Where kr ≪ 1 enters the radial-to-axial heating ratio

A capacitive discharge is driven at angular frequency ω between perfectly conducting parallel plates. The plasma fills |z| < d with uniform electron density n. A sheath of fixed thickness s, treated as vacuum, separates it from each plate. The fields are axisymmetric, symmetric about z = 0 and regular on the axis, and a single radial mode with real wavenumber k is kept. Ions are immobile, and the electron collision frequency ν is uniform and satisfies ν ≪ ω. Fields vary as exp(iωt).

With k₀ = ω/c and collisionless skin depth δ = c/ωₚ, where ωₚ² = ne²/(ε₀mₑ), the plasma permittivity relative to vacuum is, to lowest order in ν/ω,

κ = 1 − 1/(k₀δ)².

It is negative when k₀δ < 1, the case treated here.

**The ratio before the assumption is made**

The magnetic field in the plasma is

H_φ = A J₁(kr) cosh(αz), α² = k² − κk₀² = 1/δ² + k² − k₀².

Ampère's law, curl H = iωε₀κE, gives

E_z = A k J₀(kr) cosh(αz)/(iωε₀κ)
E_r = −A α J₁(kr) sinh(αz)/(iωε₀κ).

The time-averaged ohmic heating density is ½ Re(σ)|E|². Since Re(σ) is uniform, it cancels from the ratio of radial (inductive) to axial (capacitive) heating per unit area. The integrals over the half-slab are

∫₀ᵈ sinh²(αz) dz = [sinh(2αd) − 2αd]/(4α)
∫₀ᵈ cosh²(αz) dz = [sinh(2αd) + 2αd]/(4α).

Now take |k² − k₀²|δ² ≪ 1, so that α ≈ 1/δ, and write a = d/δ. The local ratio at radius r is

R = [J₁(kr)/(kδ J₀(kr))]² (sinh 2a − 2a)/(sinh 2a + 2a).

The assumption kr ≪ 1 enters at this point. It replaces J₁(kr) by kr/2 and J₀(kr) by 1, which removes k from the result:

R₀ = (r²/4δ²) (sinh 2a − 2a)/(sinh 2a + 2a).

For a ≪ 1 the last fraction tends to a²/3, so R₀ → r²d²/(12δ⁴). Because 1/δ² is proportional to n, this limit grows as n² at fixed r and d.

**The first correction**

Let x = kr. To the next order,

J₁(x) = (x/2)(1 − x²/8 + …), J₀(x) = 1 − x²/4 + ….

The quotient J₁/J₀ is therefore (x/2)(1 + x²/8 + …), and squaring it gives

R = R₀[1 + (kr)²/4 + 11(kr)⁴/192 + …].

The first correction is positive because the axial field falls below its central value faster than the radial field falls below its linear growth.

The size of the correction requires k, which the sheath determines. For d < z < d + s,

H_φ = B J₁(kr) cosh[α₀(d + s − z)], α₀² = k² − k₀²,

which makes E_r vanish at the plate. Continuity of H_φ and E_r at z = d requires

(α/|κ|) tanh(αd) = α₀ tanh(α₀s).

For α₀s ≪ 1, k₀δ ≪ 1 and α ≈ 1/δ, this becomes

k² = k₀²[1 + (δ/s) tanh(d/δ)].

The fractional correction is then

(kr)²/4 = (k₀r/2)² [1 + (δ/s) tanh(d/δ)].

When d ≪ δ, the bracket tends to 1 + d/s, which is independent of density. At fixed r, d and s, the first correction then changes the coefficient of the n² law but leaves its exponent unchanged.

**Size in a nitrogen plasma**

Take a frequency of 162 MHz and n = 10¹⁷ m⁻³. The model geometry is assumed: d = 20 mm, s = 2 mm and r = 100 mm. Nitrogen enters this model through ν, which cancels from the ratio.

The skin depth is δ = 16.8 mm, so a = 1.19. The sheath formula gives k = 9.59 m⁻¹ and kr = 0.959. The results are:

- Ratio with kr ≪ 1 assumed: R₀ = 3.41.
- First correction: (kr)²/4 = 23.0 %.
- Ratio with the first correction: 4.19.
- Ratio with the full Bessel functions and α = 1/δ: 4.40, an increase of 29.0 % over R₀.

The first correction exceeds 10 % at this radius. Setting (kr)²/4 equal to 10 % gives r = 65.9 mm, beyond which the first correction is larger than that tolerance.

The gap between the full Bessel result and the first correction widens with radius, with the full result always the higher of the two. Both are drawn as percentage increases over R₀ against r, for α = 1/δ and with the frequency held at 162 MHz, n at 10¹⁷ m⁻³, d at 20 mm and s at 2 mm. The full increase therefore reaches the 10 % tolerance at a slightly smaller radius than the first correction does.

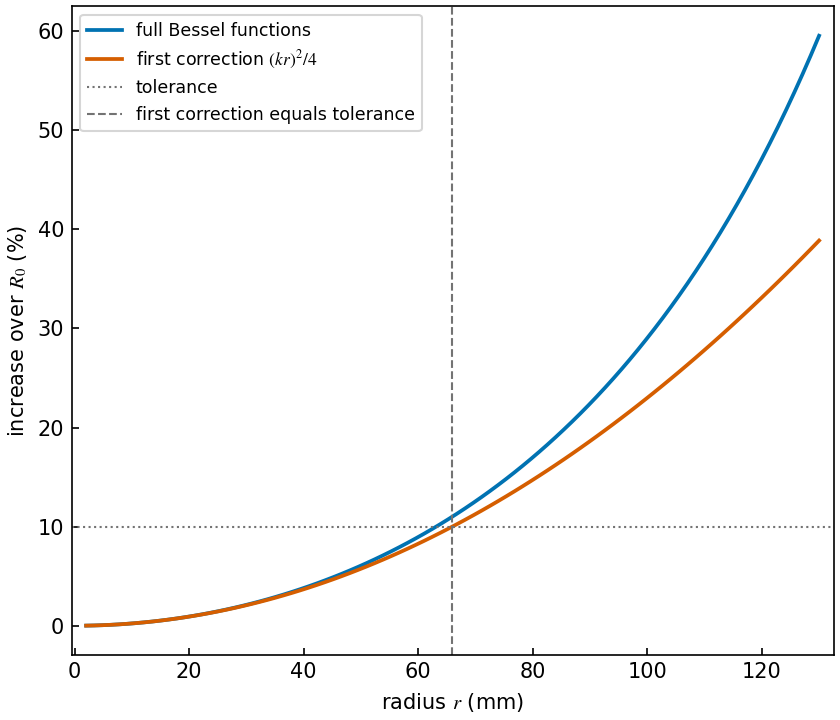

The separate premise α ≈ 1/δ can be checked in the same model. Here (k² − k₀²)δ² = 0.0227. Solving the full continuity condition, with α and κ unapproximated, gives kr = 0.967 and a heating ratio of 4.60.